Appendix. Capacitance and edge field of two coplanar lines between two dielectric half-spaces

1. Premises and conventions

Two straight conducting strips, infinitely long in the z direction, lie in the plane y = 0. Each has width w and zero thickness, and the gap between their facing edges is s. With

a = s/2, b = s/2 + w,

the right strip occupies a < x < b and the left strip −b < x < −a. The half-space y > 0 is filled with a linear, isotropic, homogeneous dielectric of permittivity ε₁, and the half-space y < 0 with one of permittivity ε₂. Both are absolute permittivities, that is, relative permittivity times ε₀. There are no other conductors, and the free charge resides on the strips alone.

The voltage between the strips is V. The zero of potential is chosen so that the right strip is at +V/2 and the left strip at −V/2. The charge per length on the right strip is Q, and the capacitance per length is C = Q/V.

The complete elliptic integral of the first kind is written with the modulus k as its argument:

K(k) = ∫₀¹ dτ / √[(1 − τ²)(1 − k²τ²)], 0 < k < 1. (1)

The complementary modulus is k′ = √(1 − k²). For the strips,

k = a/b = s/(s + 2w), k′ = 2√[w(s + w)]/(s + 2w), (2)

where the second expression follows from (s + 2w)² − s² = 4w(s + w).

The electrostatic potential φ(x, y) has to satisfy these conditions:

(i) φ is harmonic in each half-space and takes the values ±V/2 on the strips.
(ii) On the rest of the plane y = 0, φ and ε ∂φ/∂y are continuous.
(iii) φ is bounded. The product r|∇φ| tends to zero as the distance r from the origin tends to infinity, and ρ|∇φ| tends to zero as the distance ρ from any strip edge tends to zero. Elsewhere φ and its gradient are continuous up to the plane y = 0 from each side.

2. These conditions fix the potential

Let u be the difference of two solutions. It vanishes on the strips. Take the region inside a large circle of radius R, with small discs of radius δ around the four edges removed. Multiplying ∇·(ε∇u) = 0 by u and applying the divergence theorem in each half-space gives

∫ ε|∇u|² dA = ∮ ε u (∂u/∂n) dl.

The strips contribute nothing to the right side, because u = 0 there. On the dielectric interface the contributions of the two half-spaces cancel by condition (ii). On the large circle the integral is at most a constant times R max|∇u|, and on each small circle at most a constant times δ max|∇u|. Both bounds tend to zero by condition (iii). Hence ∇u = 0 everywhere, u is constant, and its value on the strips makes it zero.

Any function that meets (i) to (iii) is therefore the potential. It remains to construct one.

3. The analytic function

Let ζ = x + iy with y > 0, and define

W(ζ) = ∫₀^ζ dt / [√(a − t) √(a + t) √(b − t) √(b + t)], (3)

where each root is the principal one. For Im t > 0 none of the four arguments lies on the negative real axis, so the integrand is analytic in the upper half-plane and W does not depend on the path. The singularities at ±a and ±b are inverse square roots, hence integrable. At large |t| the integrand is of order |t|⁻², so W has one finite limit at infinity. Thus W is continuous on the closed upper half-plane, infinity included, and is bounded there.

The boundary values of W follow by moving along the real axis from x = 0 to the right.

Gap, 0 < x < a. All roots are real and positive, so

dW/dx = 1/√[(a² − x²)(b² − x²)].

With x = aτ, the integral from 0 to a becomes

∫₀ᵃ dx/√[(a² − x²)(b² − x²)] = (1/b) ∫₀¹ dτ/√[(1 − τ²)(1 − k²τ²)] = K(k)/b. (4)

W therefore runs along the real axis from 0 to K(k)/b.

Right strip, a < x < b. As the axis is approached from above, a − t approaches a negative number from below the real axis. Its principal root tends to −i√(x − a), and the reciprocal carries a factor +i:

dW/dx = i/√[(x² − a²)(b² − x²)]. (5)

The real part of W stays at K(k)/b while the imaginary part grows. To find its total growth, put x = b√(1 − k′²τ²). Then

b² − x² = b²k′²τ²,
x² − a² = b²(1 − k² − k′²τ²) = b²k′²(1 − τ²),
dx = −b k′²τ dτ/√(1 − k′²τ²).

The limits x = a and x = b correspond to τ = 1 and τ = 0. The factors k′²τ cancel, which leaves

∫ₐᵇ dx/√[(x² − a²)(b² − x²)] = (1/b) ∫₀¹ dτ/√[(1 − τ²)(1 − k′²τ²)] = K(k′)/b. (6)

Outer plane, x > b. The root of b − t supplies a second factor i, and i² = −1:

dW/dx = −1/√[(x² − a²)(x² − b²)]. (7)

The imaginary part stays at K(k′)/b while the real part falls. The substitution x = ab/v gives x² − a² = a²(b² − v²)/v², x² − b² = b²(a² − v²)/v² and dx = −ab dv/v². It turns the integral of the magnitude of (7) from b to infinity into the integral in (4), whose value is K(k)/b. The real part therefore reaches zero at infinity.

For negative x, the integrand of (3) satisfies f(−t*) = f(t)*, where the star denotes complex conjugation. Integration gives W(−ζ*) = −W(ζ)*. The left half of the axis thus repeats the right half with the real part reversed in sign and the imaginary part unchanged.

As x runs from −∞ to +∞, W goes once around the rectangle with corners ±K(k)/b and ±K(k)/b + iK(k′)/b. By the boundary-correspondence theorem for analytic functions that are continuous up to a Jordan boundary, W maps the upper half-plane one-to-one onto the interior of this rectangle. The strips become its two vertical sides, and the parts of the plane between and outside the strips become its horizontal sides.

4. The potential

In the upper half-space set

φ(x, y) = (V/2) [b/K(k)] Re W(x + iy), y ≥ 0, (8)

and in the lower half-space set φ(x, −y) = φ(x, y). The conditions of Section 1 are checked in turn.

The real part of an analytic function is harmonic, and reflection preserves this. On the right strip Re W = K(k)/b, so φ = V/2. On the left strip the sign is reversed, so φ = −V/2. Condition (i) holds.

Write W = U + iT with real U and T. The Cauchy–Riemann equations are

∂U/∂x = ∂T/∂y, ∂U/∂y = −∂T/∂x. (9)

In the gap and on the outer plane T is constant along x, so ∂U/∂y = 0. The normal derivative of φ vanishes there on both sides. Hence ε ∂φ/∂y is continuous for any pair ε₁, ε₂, and φ is continuous by its even extension. Condition (ii) holds.

Since W is bounded, so is φ. Since |∇U| = |dW/dζ|, the gradient is of order r⁻² at large distance and of order ρ^(−1/2) near an edge. Both products in condition (iii) tend to zero, and the required continuity elsewhere follows from that of dW/dζ.

Equation (8) with its even extension is therefore the potential. It does not contain the permittivities. No electric flux crosses the plane y = 0 outside the strips, and each half-space contributes to the charge in proportion to its own permittivity.

5. The capacitance

The upper face of the right strip carries the surface charge density σ₁ = −ε₁ ∂φ/∂y at y = 0⁺. By (9), −∂U/∂y = ∂T/∂x, which is given by (5). Hence

σ₁(x) = ε₁ (V/2) b / {K(k) √[(x² − a²)(b² − x²)]}, a < x < b. (10)

The lower face has the same density with ε₂ in place of ε₁, because the potential is even in y and the outward normal is reversed. Integrating both densities over the strip with (6) gives

Q = (ε₁ + ε₂) · (V/2) · [b/K(k)] · [K(k′)/b].

The length b cancels, and division by V gives the capacitance per length:

C = [(ε₁ + ε₂)/2] K(k′)/K(k), k = s/(s + 2w), k′ = √(1 − k²). (11)

The rectangle of Section 3 gives the same reading. For each half-space it is a parallel-plate capacitor whose plate separation is the width of the rectangle and whose plate height is K(k′)/b, which contributes (ε/2) K(k′)/K(k) per length. The two half-spaces act in parallel.

The capacitance per length depends on the geometry through w/s alone, so scaling w and s by a common factor leaves it unchanged. As w/s increases, k decreases and k′ increases. By (1), K increases with its modulus. The numerator of (11) therefore rises, the denominator falls, and C increases with w/s.

6. Wide strips: logarithmic growth

For w/s → ∞ the modulus k tends to zero. In (1) the factor 1/√(1 − k²τ²) lies between 1 and 1/√(1 − k²), so

π/2 ≤ K(k) ≤ π/[2√(1 − k²)]. (12)

Thus K(k) → π/2, with a deviation of order k².

For K(k′), use the integral in (6). The substitution x = ab/v maps the interval from √(ab) to b onto the interval from a to √(ab) and reproduces the integrand. The two parts are equal, and

K(k′)/2 = b ∫ dx/√[(x² − a²)(b² − x²)], taken from x = a to x = √(ab).

On this interval b² − x² lies between b²(1 − k) and b². The remaining integral of 1/√(x² − a²) is arcosh√(b/a) = arcosh(1/√k). Consequently

L ≤ K(k′) ≤ L/√(1 − k), L/2 = arcosh(1/√k). (13)

Writing the inverse hyperbolic cosine as a logarithm gives

L = ln(1/k) + ln{[1 + √(1 − k)]²},

which differs from ln(4/k) by a term that vanishes as k → 0. The two bounds in (13) differ by L[(1 − k)^(−1/2) − 1]. This is of order k ln(1/k) and also vanishes. Hence K(k′) − ln(4/k) → 0.

The deviation of 1/K(k) from its limit is of order k², and its product with ln(4/k) vanishes. With 4/k = 4 + 8w/s, equation (11) becomes

C = [(ε₁ + ε₂)/π] [ln(8w/s) + o(1)], w/s → ∞, (14)

where o(1) denotes a term that tends to zero. In this limit each doubling of w at fixed s adds the same amount, (ε₁ + ε₂)(ln 2)/π, to the capacitance per length.

The wide-strip law (14), without its o(1) term, is compared with the full result (11) in the figure, which shows C/(ε₁ + ε₂) against w/s, so that no permittivity has to be chosen. The law lies below the full result, with 0.662 against 0.782 at w/s = 1, and the two curves merge as w/s grows. On the logarithmic axis the full result thus approaches a straight line, which is the constant gain per doubling of w.

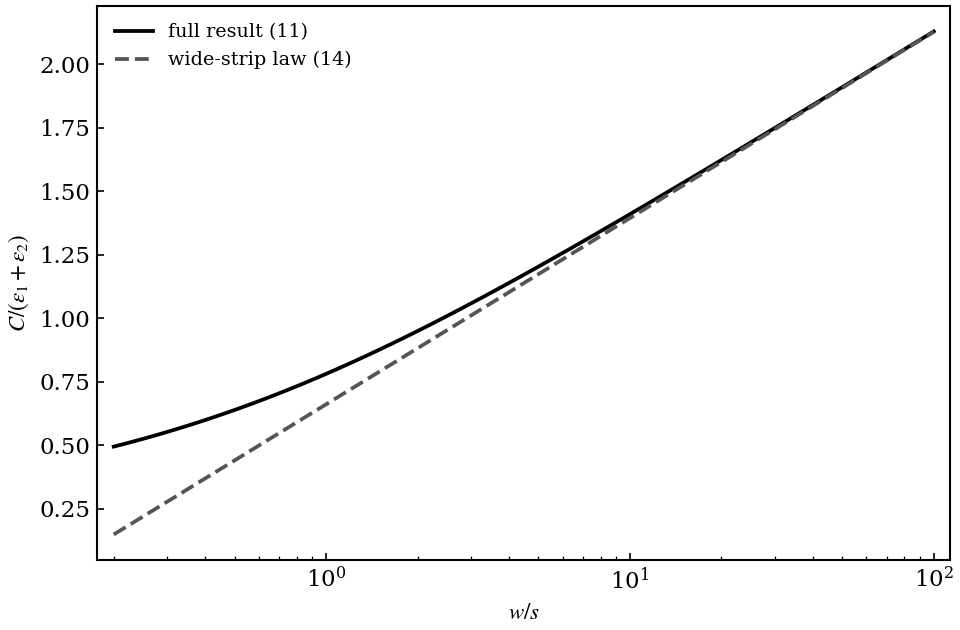

7. Narrow strips

For w/s → 0 the roles of k and k′ are exchanged. Now k′ → 0, so K(k′) → π/2 and K(k) − ln(4/k′) → 0 by the argument of Section 6. From (2), k′ divided by 2√(w/s) tends to 1, so ln(4/k′) − ½ ln[4(s/w)] → 0. Inserting these limits in (11) gives

C ≈ (π/2)(ε₁ + ε₂)/ln[4(s/w)], w/s → 0, (15)

in the sense that the ratio of the two sides tends to 1. The capacitance per length vanishes in this limit as the reciprocal of a logarithm.

8. The field in the gap and at the edges

In the gap, at y = 0 and |x| < a, the field has no y component. From (8) and the expression for dW/dx in the gap,

Eₓ(x) = −(V/2) b / {K(k) √[(a² − x²)(b² − x²)]}. (16)

The minus sign states that the field points from the right strip, at higher potential, to the left strip. By (4) and the even symmetry in x, the magnitude integrates over the gap to V.

Both factors under the root decrease as |x| grows, so the magnitude is smallest at the centre, where

|E(0)| = V/[s K(k)]. (17)

Since K(k) ≥ π/2, the field at the centre satisfies |E(0)| ≤ (2/π)(V/s).

Near the inner edge of the right strip, let ρ = |ζ − a| tend to zero in any direction within the upper half-plane. In (3) the factor √(a − t) has magnitude √ρ, and the other three tend to constants whose product has magnitude √2 √[a(b² − a²)]. With a = s/2, b = (s + 2w)/2 and b² − a² = w(s + w),

|E| ≈ (V/4)(s + 2w) / {K(k) √[s w (s + w) ρ]}, ρ → 0. (18)

By the even symmetry of φ the same law holds in the lower half-space. The field diverges as the inverse square root of the distance to the edge, with a coefficient that depends neither on direction nor on the permittivities.

At the outer edge the factor a in the product √2 √[a(b² − a²)] is replaced by b. The divergence has the same exponent, and its coefficient is smaller by the factor √(a/b) = √k. The inner edges thus carry the stronger singularity.

9. Numerical illustration: copper lines in SiOCH

The model represents two copper lines in SiOCH by two strips that satisfy the premises of Section 1, with w = 32 nm and s = 32 nm. The dielectric above the plane of the lines has an assumed relative permittivity of 3.0, and the dielectric below it an assumed relative permittivity of 2.7. The voltage between the lines is 1 V.

Equation (2) gives k = 0.3333 and k′ = 0.9428. The elliptic integrals are

K(k) = 1.6174, K(k′) = 2.5286, K(k′)/K(k) = 1.563.

Equation (11) then gives

C = 39.5 pF/m.

If the width of both lines is doubled at the same gap, k becomes 0.2000 and the capacitance per length becomes 48.0 pF/m, which is 1.22 times the first value.

For the original width, the mean gap field V/s is 0.0312 V/nm, and (17) gives 0.0193 V/nm at the centre of the gap. In the plane of the lines, at a distance of 1 nm from an inner edge, (16) gives 0.0585 V/nm, while the leading edge law (18) gives 0.0580 V/nm. The capacitances are those of the model with its assumed permittivities; the fields follow from the geometry and the voltage of the model.